Dear colleague,

The massless two-loop kite integral reduces to gamma functions of the dimension $d$. I derive this for you twice, first by integration by parts in momentum space and then by summing a Gegenbauer series in position space. I then take the result to $d=4$ and to the $d=3$ of planar Dirac fermions, and finish with what each route assumes.

## Conventions and the result

Momenta are Euclidean, $\hbar$ and the fermion velocity equal one, and the external momentum $p$ is nonzero. I write

$$d=4-2\varepsilon,\qquad \lambda=\frac d2-1=1-\varepsilon .$$

With loop momenta $k$ and $l$, the five denominators are

$$D_1=k^2,\quad D_2=(k-p)^2,\quad D_3=l^2,\quad D_4=(l-p)^2,\quad D_5=(k-l)^2,$$

and the family of integrals is

$$F(a_1,a_2,a_3,a_4,a_5)=\int\frac{d^dk}{\pi^{d/2}}\frac{d^dl}{\pi^{d/2}}\;\frac{1}{D_1^{a_1}D_2^{a_2}D_3^{a_3}D_4^{a_4}D_5^{a_5}} .\tag{1}$$

I call $a_i$ the index of line $i$. For non-integer $d$ the integration runs over lengths and angles, with the weights continued in $d$. You meet these denominators in the two-loop photon polarisation, where lines 1 to 4 form a loop of massless fermions and line 5 is a photon across it. $F$ is the scalar integral, with numerator one.

The kite has all indices equal to one, and dimensional analysis gives

$$F(1,1,1,1,1)=f\,(p^2)^{d-5}$$

with a pure number $f$. Power counting fixes where it converges. One soft line requires $d>2$. The three lines 1, 3, 5 (or 2, 4, 5) becoming soft together require $2d>6$. One large loop momentum requires $d<6$, and two require $2d<10$. Hence $f$ is finite and analytic in the strip $3<\operatorname{Re}d<5$. The result to be derived is

$$f=\frac{2}{d-4}\,G(1,1)\,\bigl[G(2,1)-G(2,1+\varepsilon)\bigr],\tag{2}$$

$$G(a,b)=\frac{\Gamma(\frac d2-a)\,\Gamma(\frac d2-b)\,\Gamma(a+b-\frac d2)}{\Gamma(a)\,\Gamma(b)\,\Gamma(d-a-b)} .$$

Both routes use the Fourier transform of a power. Insert $(k^2)^{-a}=\Gamma(a)^{-1}\int_0^\infty dt\,t^{a-1}e^{-tk^2}$, do the Gaussian integral over $k$, and then integrate over $t$. For $0<a<d/2$ you obtain

$$\int\frac{d^dk}{\pi^{d/2}}\frac{e^{2ik\cdot x}}{(k^2)^a}=\frac{h(a)}{(x^2)^{d/2-a}},\qquad h(a)=\frac{\Gamma(\frac d2-a)}{\Gamma(a)} .\tag{3}$$

With the factor 2 in the exponent, the inverse transform has the same measure and the opposite phase.

## First route: the triangle rule

**The bubble.** A one-loop integral of two powers is a convolution, so its transform is the product $h(a)h(b)(x^2)^{a+b-d}$. Transforming back with (3) supplies a factor $h(d-a-b)$. The three factors $h$ multiply to $G$:

$$\int\frac{d^dk}{\pi^{d/2}}\frac{1}{(k^2)^a\,[(k-p)^2]^b}=G(a,b)\,(p^2)^{d/2-a-b} .\tag{4}$$

This integral converges for $a<d/2$, $b<d/2$ and $a+b>d/2$. Elsewhere I define it by analytic continuation.

**The rule.** Let $J$ be the integrand of (1). In dimensional regularisation the integral of a total derivative vanishes, so

$$\int d^dk\;\frac{\partial}{\partial k^\mu}\bigl[(k-l)^\mu J\bigr]=0 .$$

The divergence of the vector $k-l$ is $d$. The derivative of $J$ acts on lines 1, 2 and 5, which contain $k$ and form the triangle. Together these give

$$\frac{\partial}{\partial k^\mu}\bigl[(k-l)^\mu J\bigr]=\left[d-2a_5-a_1\frac{2k\cdot(k-l)}{D_1}-a_2\frac{2(k-p)\cdot(k-l)}{D_2}\right]J .$$

Both scalar products are combinations of denominators:

$$2k\cdot(k-l)=D_1+D_5-D_3,\qquad 2(k-p)\cdot(k-l)=D_2+D_5-D_4 .$$

Let $\mathbf{n}^{\pm}$ raise or lower the index of line $n$ by one, so that a factor $D_5/D_1$ becomes $\mathbf 1^+\mathbf 5^-$. Integration over $k$ and $l$ yields the triangle rule,

$$(d-a_1-a_2-2a_5)\,F=\bigl[a_1\mathbf 1^+(\mathbf 5^--\mathbf 3^-)+a_2\mathbf 2^+(\mathbf 5^--\mathbf 4^-)\bigr]F .\tag{5}$$

Every term on the right has $a_3+a_4+a_5$ smaller by one. If these three indices are positive integers, repeated use of (5) brings one of them to zero. The corresponding line then disappears, and what remains is a product of two bubbles or one bubble inside another.

**The kite.** For unit indices one step suffices. The substitution $k\to p-k$, $l\to p-l$ exchanges lines 1 and 2 and also lines 3 and 4, so the two halves of the right side of (5) are equal:

$$(d-4)\,F(1,1,1,1,1)=2\bigl[F(2,1,1,1,0)-F(2,1,0,1,1)\bigr].\tag{6}$$

In the first term line 5 is absent and the loops separate:

$$F(2,1,1,1,0)=G(1,1)\,G(2,1)\,(p^2)^{d-5}.$$

In the second term $l$ appears in lines 4 and 5. By (4) their bubble is $G(1,1)D_2^{-\varepsilon}$, which raises the index of line 2 to $1+\varepsilon$. A second use of (4) gives

$$F(2,1,0,1,1)=G(1,1)\,G(2,1+\varepsilon)\,(p^2)^{d-5}.$$

Inserting both terms in (6) proves (2).

For comparison with the second route I write out the three bubbles:

$$G(1,1)=\frac{\Gamma(1-\varepsilon)^2\,\Gamma(\varepsilon)}{\Gamma(2-2\varepsilon)},\qquad G(2,1)=\frac{\Gamma(-\varepsilon)\Gamma(1-\varepsilon)\Gamma(1+\varepsilon)}{\Gamma(1-2\varepsilon)},$$

$$G(2,1+\varepsilon)=\frac{\Gamma(-\varepsilon)\Gamma(1-2\varepsilon)\Gamma(1+2\varepsilon)}{\Gamma(1+\varepsilon)\Gamma(1-3\varepsilon)} .$$

Take $G(2,1+\varepsilon)$ out of the bracket in (2), call the ratio $G(2,1)/G(2,1+\varepsilon)$ by the name $X$, and use $\Gamma(1+x)=x\Gamma(x)$. Then (2) is equivalent to

$$f=\frac{A\,(X-1)}{\varepsilon^3},\tag{7}$$

$$A=\frac{\Gamma(1-\varepsilon)^3\,\Gamma(1+2\varepsilon)}{(1-2\varepsilon)\,\Gamma(1-3\varepsilon)},\qquad X=\frac{\Gamma(1-3\varepsilon)\,\Gamma(1+\varepsilon)^2\,\Gamma(1-\varepsilon)}{\Gamma(1-2\varepsilon)^2\,\Gamma(1+2\varepsilon)} .$$

## Second route: a Gegenbauer series in position space

**The transformed diagram.** By (3), a line of unit index becomes $\Gamma(\lambda)/(x^2)^\lambda$ in position space. Write all five lines in this way and transform the kite with respect to $p$. The integrals over $k$, $l$ and $p$ give three delta functions. These make the five separations those between four points: $0$ and $z$, where $p$ enters and leaves, and the ends $x$ and $y$ of line 5.

The transform of $f\,(p^2)^{d-5}$ also follows from (3), with $a=1+2\varepsilon$. Equating the two expressions at $|z|=1$ gives

$$f\,\frac{\Gamma(1-3\varepsilon)}{\Gamma(1+2\varepsilon)}=\Gamma(\lambda)^5\int\frac{d^dx}{\pi^{d/2}}\frac{d^dy}{\pi^{d/2}}\;\frac{1}{\bigl[x^2\,y^2\,(x-y)^2\,(x-z)^2\,(y-z)^2\bigr]^\lambda} .\tag{8}$$

**The angles.** Put $r=|x|$ and $s=|y|$, and let a hat mark a unit vector. The generating function of the Gegenbauer polynomials $C_n^\lambda$ gives the multipole expansion

$$\frac{1}{[(x-y)^2]^\lambda}=\sum_{n=0}^\infty g_n(r,s)\,C_n^\lambda(\hat x\cdot\hat y),\qquad g_n(r,s)=\frac{r_<^{\,n}}{r_>^{\,n+2\lambda}},\tag{9}$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. The polynomials obey the orthogonality relation

$$\bigl\langle C_n^\lambda(\hat y\cdot\hat x)\,C_j^\lambda(\hat x\cdot\hat z)\bigr\rangle_{\hat x}=\delta_{nj}\,\frac{\lambda}{n+\lambda}\,C_n^\lambda(\hat y\cdot\hat z),$$

in which the brackets denote the average over directions, and

$$C_n^\lambda(1)=\frac{\Gamma(n+2\lambda)}{n!\,\Gamma(2\lambda)} .$$

The measure $d^dx/\pi^{d/2}$ is $2r^{2\lambda+1}dr/\Gamma(\lambda+1)$ times this average.

Expand the three lines of (8) that do not touch the origin. The averages over $\hat x$ and $\hat y$ force their three orders to be equal and leave $(\lambda/m)^2C_n^\lambda(1)$, where $m=n+\lambda$. The two lines that touch the origin reduce the radial weights to $r\,dr$ and $s\,ds$. The right side of (8) becomes

$$4\,\Gamma(\lambda)^3\sum_{n=0}^\infty\frac{C_n^\lambda(1)}{m^2}\,R_n,\qquad R_n=\int_0^\infty r\,dr\int_0^\infty s\,ds\;g_n(r,s)\,g_n(r,1)\,g_n(s,1).$$

**The radii.** The integrand is symmetric in $r$ and $s$, so I take $r<s$ and double. In each of the three remaining regions it is a product of powers:

| Region | Product of the three $g_n$ | Integral over the region |
|---|---|---|
| $r<s<1$ | $r^{2n}s^{-2\lambda}$ | $1/[4(m+\varepsilon)(m+2\varepsilon)]$ |
| $r<1<s$ | $r^{2n}s^{-2n-4\lambda}$ | $1/[4(m+\varepsilon)(m-\varepsilon)]$ |
| $1<r<s$ | $r^{-2\lambda}s^{-2n-4\lambda}$ | $1/[4(m-\varepsilon)(m-2\varepsilon)]$ |

These integrals converge for every $n$ when $-1<\varepsilon<1/3$. Over a common denominator their doubled sum is

$$R_n=\frac{3m^2}{2\,(m^2-\varepsilon^2)(m^2-4\varepsilon^2)} .$$

The factor $m^2$ cancels the one from the angles, and (8) becomes

$$f=\frac{6\,\Gamma(1-\varepsilon)^3\,\Gamma(1+2\varepsilon)}{\Gamma(1-3\varepsilon)}\,S,\qquad S=\sum_{n=0}^\infty\frac{C_n^\lambda(1)}{(m^2-\varepsilon^2)(m^2-4\varepsilon^2)} .\tag{10}$$

Within the strip where the kite converges, this holds for $10/3<d<5$.

**The sum.** Take $0<\varepsilon<1/3$. Partial fractions split $S$ into two convergent series:

$$S=\frac{T(2\varepsilon)-T(\varepsilon)}{3\varepsilon^2},\qquad T(b)=\sum_{n=0}^\infty\frac{C_n^\lambda(1)}{m^2-b^2} .$$

Now use $1/(m\mp b)=\int_0^1dt\,t^{m\mp b-1}$ and $\sum_nC_n^\lambda(1)\,t^n=(1-t)^{-2\lambda}$. They turn $T$ into a difference of two beta integrals:

$$T(b)=\frac1{2b}\int_0^1dt\;\frac{t^{\lambda-1}\,(t^{-b}-t^{b})}{(1-t)^{2\lambda}}=\frac{\Gamma(1-2\lambda)}{2b}\left[\frac{\Gamma(\lambda-b)}{\Gamma(1-\lambda-b)}-\frac{\Gamma(\lambda+b)}{\Gamma(1-\lambda+b)}\right].$$

Each beta integral converges separately for $0<b<\lambda<1/2$. Their difference is analytic throughout $0<b<\lambda<1$, so the formula holds there, and this range contains both values of $b$ that we need. The reflection formula $\Gamma(x)\Gamma(1-x)=\pi/\sin\pi x$ simplifies it to

$$T(b)=\frac{\Gamma(\lambda-b)\,\Gamma(\lambda+b)\,\sin\pi b}{2b\,\Gamma(2\lambda)\,\sin\pi\lambda} .$$

Since $\sin\pi\lambda=\sin\pi\varepsilon$, the two values are

$$T(\varepsilon)=\frac{1}{2\varepsilon(1-2\varepsilon)},\qquad T(2\varepsilon)=T(\varepsilon)\,\frac{\Gamma(1-3\varepsilon)\Gamma(1+\varepsilon)\cos\pi\varepsilon}{\Gamma(1-2\varepsilon)} .$$

The reflection formula also gives

$$\cos\pi\varepsilon=\frac{\Gamma(1+\varepsilon)\Gamma(1-\varepsilon)}{\Gamma(1+2\varepsilon)\Gamma(1-2\varepsilon)},$$

so that $T(2\varepsilon)=X\,T(\varepsilon)$, with the same $X$ as in (7). Therefore

$$S=\frac{X-1}{6\,\varepsilon^3(1-2\varepsilon)} .$$

Inserting this in (10) gives (7), and hence (2). Both sides are analytic in the strip $3<\operatorname{Re}d<5$, so the identity theorem extends the equality from $10/3<d<4$ to the whole strip.

## Four dimensions

On the first route you expand (7) with

$$\ln\Gamma(1+x)=-\gamma x+\sum_{j\ge2}\frac{\zeta(j)\,(-x)^j}{j},$$

where $\gamma$ is Euler's constant and $\zeta$ is the Riemann zeta function. The terms linear in $\varepsilon$ cancel in $\ln X$. The coefficient of $\zeta(j)\varepsilon^j/j$ is

$$3^j+2(-1)^j+1-2^{j+1}-(-2)^j,$$

which is 0 for $j=2$ and 18 for $j=3$. Thus $X-1=6\zeta(3)\varepsilon^3+O(\varepsilon^4)$, while $A\to1$, and

$$F(1,1,1,1,1)\big|_{d=4}=\frac{6\,\zeta(3)}{p^2} .$$

On the second route you set $\varepsilon=0$ directly in (10). Then $C_n^1(1)=m=n+1$, so $S=\sum_n(n+1)^{-3}=\zeta(3)$, and the same value follows.

The table compares the closed form with the series (10) cut off after $n=$ 100. All terms are positive, so the partial sums lie below the closed form.

| $d$ | $f$ from (2), or its limit | $f$ from the partial sum of (10) |
|---|---|---|
| $7/2$ | 17.9071 | 17.9071 |
| $15/4$ | 10.3361 | 10.3360 |
| $4$ | 7.21234 | 7.21205 |

## Three dimensions: planar Dirac fermions

**Unit indices.** Your case, two space dimensions and Euclidean time, lies on the edge of the strip. Put $\eta=d-3=1-2\varepsilon$. The product $AX$ is proportional to $1/[\eta\,\Gamma(\eta)^2]$ and vanishes linearly in $\eta$, so (7) gives

$$f=-\frac{8\,\Gamma\bigl(\frac{1+\eta}{2}\bigr)^3\,\Gamma(2-\eta)}{\eta\,(1-\eta)^3\,\Gamma\bigl(\frac{3\eta-1}{2}\bigr)}+O(\eta).$$

At $\eta=0$ the coefficient of $1/\eta$ equals $4\pi$. With $\psi=\Gamma'/\Gamma$, its logarithmic derivative there is

$$\tfrac32\psi(\tfrac12)-\psi(2)+3-\tfrac32\psi(-\tfrac12)=\gamma-1 .$$

Hence

$$f=\frac{4\pi}{d-3}+4\pi(\gamma-1)+O(d-3),\tag{11}$$

with residue 12.57 and constant term −5.313.

The pole is infrared, as you can confirm by computing its residue from the soft regions. For $k$ and $l$ much smaller than $p$, lines 2 and 4 give $(p^2)^{-2}$, and the bubble of lines 3 and 5 gives $G(1,1)(k^2)^{d/2-2}$. The remaining integral, up to a fixed $\Lambda\ll|p|$, is

$$\frac{2\,G(1,1)}{\Gamma(d/2)}\int_0^\Lambda d|k|\;|k|^{2d-7}=\frac{G(1,1)}{\Gamma(d/2)}\,\frac{\Lambda^{2d-6}}{d-3} .$$

In three dimensions $G(1,1)=\pi^{3/2}$, so this region has residue $2\pi$. The region in which $k$ and $l$ both approach $p$ contributes equally, which completes the $4\pi$ of (11).

The expansion (11) about the infrared pole is compared in the figure with the closed form (2), on a logarithmic scale across the strip $3<d<5$. The two curves merge as $d\to3$, while towards $d=5$ the closed form turns upward, because the region of two large loop momenta ceases to converge. In between, $f$ passes smoothly through $d=10/3$, where the radial integrals of the second route stop converging, and takes the value $6\zeta(3)=$ 7.212 at $d=4$.

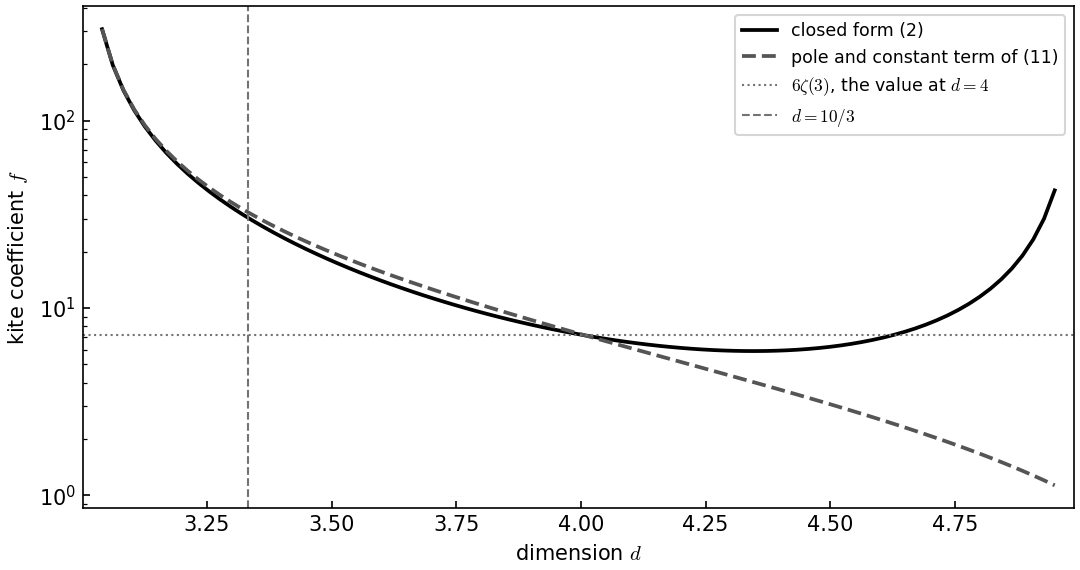

In the polarisation diagram the Dirac propagators of lines 1 and 3 carry numerators linear in $k$ and $l$. They raise the soft power count from $2d-6$ to $2d-4$, and lines 2 and 4 do the same in the other region. Both regions then converge at $d=3$, so the pole (11) is a property of the scalar integral.

**The large-$N$ photon.** Take $N$ massless flavours of charge $e$. In three dimensions $e^2$ has the dimension of a momentum, so dimensional analysis makes the one-loop polarisation $\kappa Ne^2|q|$, with a pure number $\kappa$ and photon momentum $q$. I take the photon line to be the chain of these loops, $1/(q^2+\kappa Ne^2|q|)$, in the limit $Ne^2/|q|\to\infty$. It is then proportional to $1/|q|$, and the scalar integral becomes $F(1,1,1,1,\frac12)$.

The triangle rule does not reduce this integral to bubbles: $\mathbf 5^-$ cannot bring a half-integer index to zero, and the coefficient on the left of (5) vanishes at $d=3$. The expansion (9) does evaluate it, after a change of variables in momentum space.

Set $|p|=1$ and invert, $k\to k/k^2$ and $l\to l/l^2$. The measures acquire the factors $D_1^{-3}$ and $D_3^{-3}$, while

$$D_1\to\frac1{D_1},\quad D_2\to\frac{D_2}{D_1},\quad D_3\to\frac1{D_3},\quad D_4\to\frac{D_4}{D_3},\quad D_5\to\frac{D_5}{D_1D_3} .$$

The integral turns into $F(\frac12,1,\frac12,1,\frac12)$. The substitution $k\to p-k$, $l\to p-l$ turns that into $F(1,\frac12,1,\frac12,\frac12)$.

Lines 2, 4 and 5 now have index $\frac12$, which is $\lambda$ in three dimensions, so (9) applies with $r=|k|$ and $s=|l|$. Each measure supplies $4/\sqrt\pi$, and lines 1 and 3 reduce the radial weights to $dr\,ds$. The angles give $(2n+1)^{-2}$. The products of the $g_n$ are those of the radial table with $\lambda=\frac12$, and with the new weights each region gives $(2n+1)^{-2}$. There are six regions after doubling. Restoring $p$ by dimensions,

$$F(1,1,1,1,\tfrac12)\big|_{d=3}=\frac{16}{\pi\,|p|^3}\sum_{n=0}^\infty\frac{6}{(2n+1)^4}=\frac{\pi^3}{|p|^3} .\tag{12}$$

The scalar kite with the large-$N$ photon is therefore finite, with coefficient 31.01. If you normalise each loop with $d^3k/(2\pi)^3$, divide by $(4\pi)^3$ to obtain $1/(64|p|^3)$.

## What each route assumes

Both routes assume massless lines that are pure powers of Euclidean momenta, integration over all of momentum space, and $p\ne0$. Both use the transform (3) with $d$ as a continuous parameter. The second route uses neither the rule (5) nor the bubble (4).

**The first route** assumes dimensional regularisation: integrals defined by analytic continuation are linear and invariant under shifts, and total derivatives integrate to zero. This premise is needed even where the kite converges. In each term on the right of (6) the $l$ integral requires $d<4$, while the factor $1/D_1^2$ requires $d>4$, so the terms exist through continuation.

For the reduction to end in bubbles, $a_3$, $a_4$ and $a_5$ are taken to be positive integers, while $a_1$ and $a_2$ are free. Each step divides by $d-a_1-a_2-2a_5$, which must be nonzero. For the kite this coefficient is $d-4$, so four dimensions are reached as a limit.

**The second route** assumes that the three lines away from the origin have the power $\lambda$, so that (9) and a single orthogonality relation handle all of them. Unit indices ensure this in position space, and the inversion arranges it in momentum space for (12).

Integration term by term needs no further premise. For unequal radii the expansion (9) converges uniformly in the angles. After the angular averages all terms are positive, so Tonelli's theorem permits the exchange of the sum with the radial integrals.

The series (10) represents the kite for $10/3<d<5$, a range that contains $d=4$. At $d=10/3$ the $n=0$ integral over $1<r<s$ diverges. The second route therefore reaches the interval $3<d\le10/3$, and with it the pole (11), through the analyticity of $f$ in the strip.